## Independent sites and the ligand-loss distribution

Let every site of a hydroxylated ZrO$_2$ surface hold one chemisorbed fragment Zr(NMe$_2$)$_{4-m}$, where $m=1,2,3$ ligands have left as dimethylamine, HL. The number $N$ of fragments is fixed, the surface proton activity is fixed, and HL is an ideal gas at pressure $p$. Write $u=\ln(p/p^\circ)$ with $p^\circ=$ 100000 Pa. The ladder free energy $G_m$ refers to a fragment together with its $m$ released amines at $p^\circ$, less the free energy of the $m$ surface protons consumed. With $K_m=e^{-G_m/k_BT}$, one site has the sum

$$Z(u)=\sum_{m=1}^{3}K_m e^{-mu}.$$

A common shift of all $G_m$ multiplies $Z$ by a constant and leaves the distribution unchanged, so set $G_1=0$.

### Where independence enters

Each derivative with respect to $u$ brings down a factor $-m$. Hence

$$\bar m_0=-\frac{d\ln Z}{du},\qquad \sigma_0^2=\frac{d^2\ln Z}{du^2}.$$

These are the mean and variance for one fragment, provided that its weights do not depend on its neighbours. The sum over all fragments is then $\Xi=Z^N$, and $\ln\Xi$ per site is $\ln Z$.

Now drop this assumption. Let $n_i=4-m_i$ be the number of ligands retained at site $i$, and let each pair of neighbouring fragments add the free energy $w\,n_in_j$, with $w$ independent of $p$. Positive $w$ describes repulsion between retained ligands. Every site has $q$ neighbours. With $g=w/k_BT$,

$$\Xi=\sum_{\{m_i\}}\Big(\prod_i K_{m_i}e^{-m_iu}\Big)\exp\Big(-g\sum_{\langle ij\rangle}n_in_j\Big),$$

where each neighbouring pair is counted once. The pressure still enters through $e^{-Mu}$ with $M=\sum_i m_i$. Therefore $-\partial_u\ln\Xi$ is the mean of $M$ and $\partial_u^2\ln\Xi$ is its variance. The factorization $\Xi=Z^N$ is lost.

### The first correction

Expand in $g$. At zeroth order the sites are independent, so $\langle n_in_j\rangle_0=\bar n_0^2$ with $\bar n_0=4-\bar m_0$. There are $Nq/2$ pairs, which gives

$$\frac{\ln\Xi}{N}=\ln Z-\frac{gq}{2}\,\bar n_0^2+O(g^2).$$

Since $d\bar n_0/du=-d\bar m_0/du=\sigma_0^2$, the mean loss per fragment is

$$\boxed{\bar m=\bar m_0+gq\,\bar n_0\,\sigma_0^2+O(g^2)}$$

Repulsion raises the mean loss, because losing a ligand relieves the repulsion from the neighbours.

For the width, let $\kappa_3=\langle(m-\bar m_0)^3\rangle_0$. Then $d\sigma_0^2/du=-\kappa_3$, and a second differentiation yields

$$\frac{\mathrm{Var}\,M}{N}=\sigma_0^2-gq\left(\sigma_0^4-\bar n_0\kappa_3\right)+O(g^2).$$

This is no longer the variance of one fragment. To first order, averaging over the neighbours of a chosen fragment multiplies its weights by $e^{-gq\bar n_0n}$, which is proportional to $e^{gq\bar n_0m}$. This factor acts like a change of $u$ by $-gq\bar n_0$, so

$$\mathrm{Var}\,m=\sigma_0^2+gq\,\bar n_0\kappa_3+O(g^2).$$

The difference between the two variances is $-gq\sigma_0^4$. It is the sum of the covariances of one fragment with its $q$ neighbours, each equal to $-g\sigma_0^4$ at first order.

### Size in a model of the surface

Take $T=$ 473 K and $p=$ 1 Pa. The model has the assumed ladder $G_2=$ 0.45 eV and $G_3=$ 0.95 eV, an assumed repulsion $w=$ 1 meV and an assumed neighbour number $q=$ 4. The numbers below belong to this model.

The expansion parameter is $g=$ 0.0245, and the neighbours shift $u$ effectively by $-gq\bar n_0=$ −0.203. The results per fragment are:

| Quantity | Independent sites | Through first order in $g$ |
|---|---|---|
| Mean loss $\bar m$ | 1.93 | 2.03 |
| Variance of one fragment, $\mathrm{Var}\,m$ | 0.517 | 0.525 |
| Curvature $\partial_u^2\ln\Xi/N=\mathrm{Var}\,M/N$ | 0.517 | 0.499 |

The mean rises by 0.105 ligands per fragment, or 5.46 % of $\bar m_0$. The two variances move in opposite directions: the single-fragment distribution broadens, while the negative covariances lower the curvature. Reading the curvature as the variance of one fragment would therefore underestimate its width in this model.

The shift of the mean can be checked without expanding in $g$. In a cluster of five sites, each neighbouring the other four, summing all states gives a shift of 0.100. This differs from the first-order shift by less than a tenth of the latter.

The plot below shows the mean loss per fragment against the repulsion $w$, from the first-order formula and from the five-site cluster, with the same ladder, $T=$ 473 K, $p=$ 1 Pa and $q=$ 4 held fixed. Both curves rise from the value for independent sites and stay close at the model's $w$. At stronger repulsion the cluster result bends below the first-order line, which then overestimates the shift.

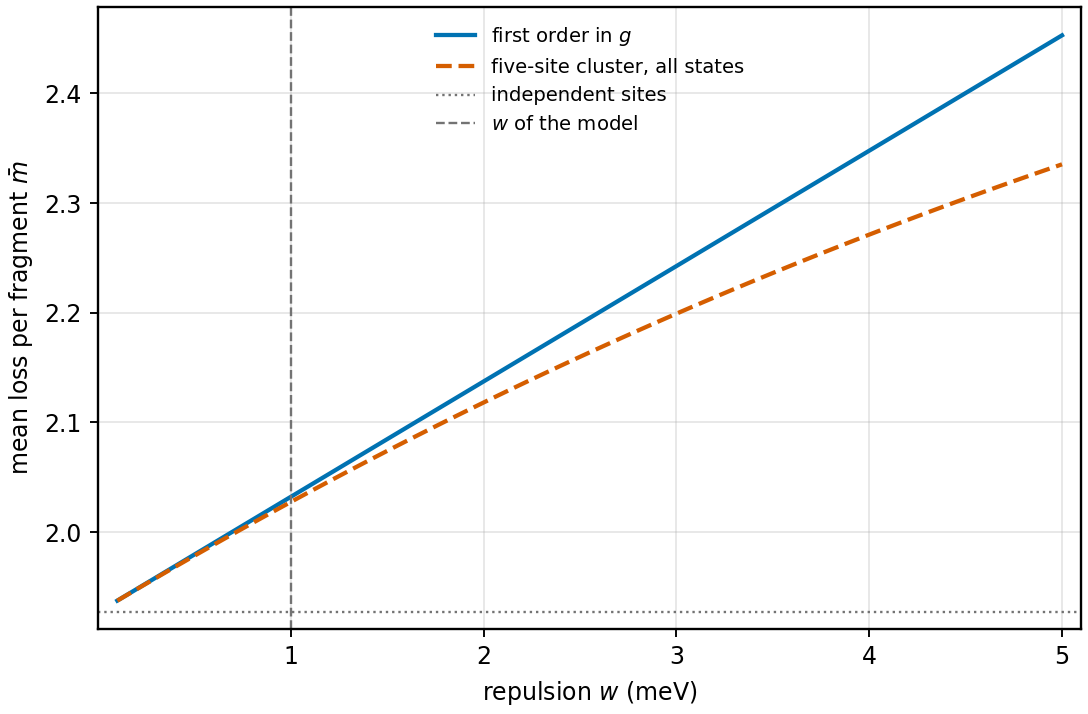

